# How deep a photon's probability dips inside a balanced coupler

A photon enters mode 1 of a five-mode interferometer mesh. Each block of the mesh joins two neighbouring modes through a 50:50 coupler, a phase $\theta$ on the upper arm, and a second 50:50 coupler; a further phase precedes the block. Phases move no power, so the photon's probability of being in a given mode changes only inside the couplers. How it changes there can be worked out from the values at the two ends.

**Claim.** Let two coupled modes hold total probability $\Sigma$. Let the first of them hold $\Sigma/2+D$ on entering a lossless 50:50 coupler and $\Sigma/2+E$ on leaving it. If $D$ and $E$ have the same sign, the probability passes through an extreme inside the coupler, at a distance

$$R=\sqrt{D^2+E^2}$$

from $\Sigma/2$. If they have opposite signs, it changes monotonically.

**Proof.** Let $a$ and $b$ be the entering amplitudes. After a coupling angle $\alpha$, the first amplitude is $a\cos\alpha+ib\sin\alpha$, and its squared modulus is

$$P(\alpha)=\frac{\Sigma}{2}+D\cos2\alpha+E\sin2\alpha,$$

with $D=(|a|^2-|b|^2)/2$ and $E=-\mathrm{Im}(a^*b)$. A 50:50 coupler ends at $\alpha=\pi/4$, where $P=\Sigma/2+E$, so this $E$ is the one in the claim. The two ends are a quarter period apart on one sinusoid, which makes its amplitude $\sqrt{D^2+E^2}$. The extreme lies at $\tan2\alpha=E/D$, and this has a solution between the ends only if the signs agree. $\square$

One more quantity is needed later: $F=\mathrm{Re}(a^*b)$. It stays constant through the coupler, and

$$D^2+E^2+F^2=\left(\frac{\Sigma}{2}\right)^2 .$$

So $F$ decides how close the sinusoid comes to emptying one mode.

## The photon's route

The mesh below is ideal and lossless, and is set to perform the five-mode Fourier transform, which gives this photon probability $1/5$ in every output. Its amplitudes were propagated through each coupler in turn. The height of a coloured band is the probability of finding the photon in that mode. Dotted lines separate the columns of blocks, and the coupling angle grows evenly across each coupler.

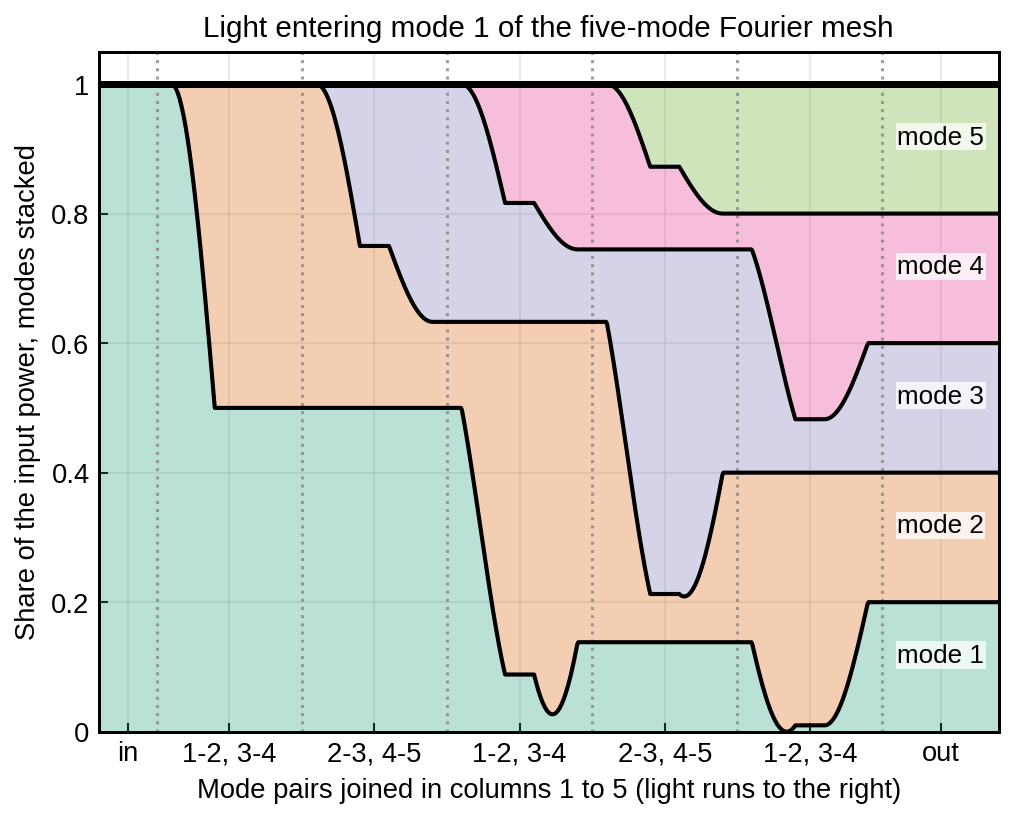

In a stacked plot, a block moves only the boundary between its own two bands. The outer edges of the pair stay fixed, and the height midway between them plays the part of $\Sigma/2$.

**Column 3, modes 1 and 2.** Follow the top of the teal band through the second coupler, which begins after the short plateau. It enters at about 0.09 and leaves at about 0.14. The orange band above it ends at 0.63, so the midway height is 0.315. Both ends lie below this, and the claim requires a dip:

$$R=\sqrt{0.225^2+0.175^2}\approx0.285,\qquad P_{\min}\approx0.315-0.285=0.03 .$$

Its position follows too. From $\tan2\alpha=0.175/0.225$ we get $2\alpha\approx38^\circ$ out of $90^\circ$, a little before the middle of the coupler. The bottom of the teal curve can be checked against both predictions.

The dip is a sign of coherence. If the two modes had no fixed relative phase, $E$ would average to zero and the coupler could only carry the boundary towards the midway height. Here the poorer mode first gives probability to the richer one.

**Column 4, modes 2 and 3.** The boundary between orange and blue enters its second coupler at about 0.21 and leaves at 0.40, while the midway height is about 0.44. Again both ends are on the same side, but now $E$ is only about $-0.04$. To leading order the dip goes below the entry level by $E^2/(2|D|)\approx0.0016/0.46$, or between 0.003 and 0.004. That is the slight sag just after the plateau.

## A dark point in the last column

The block on modes 1 and 2 in column 5 has $\theta=\pi/2$. This phase multiplies $a^*b$ by $-i$, so the value of $E$ for the second coupler equals the value of $F$ from the first. The second coupler must deliver equal shares, 0.20 and 0.20, so its $E$ is zero. Therefore $F=0$ throughout the first coupler, and

$$R=\frac{\Sigma}{2}=0.20 .$$

The sinusoid now spans the full range from 0 to 0.40. With an entry value of about 0.14, $D=-0.06$ and

$$E=\pm\sqrt{0.20^2-0.06^2}\approx\pm0.19 .$$

The teal plateau between the two couplers must therefore lie near 0.01 or near 0.39. The figure selects the sign, and with it the photon's history: on the lower branch mode 1 goes completely dark inside the first coupler, while on the upper branch its probability only rises.

Find that plateau, then look just to its left. The curve there shows which history this photon has, and also how mode 1 obtains its final fifth: the second coupler supplies about 0.19 of the 0.20.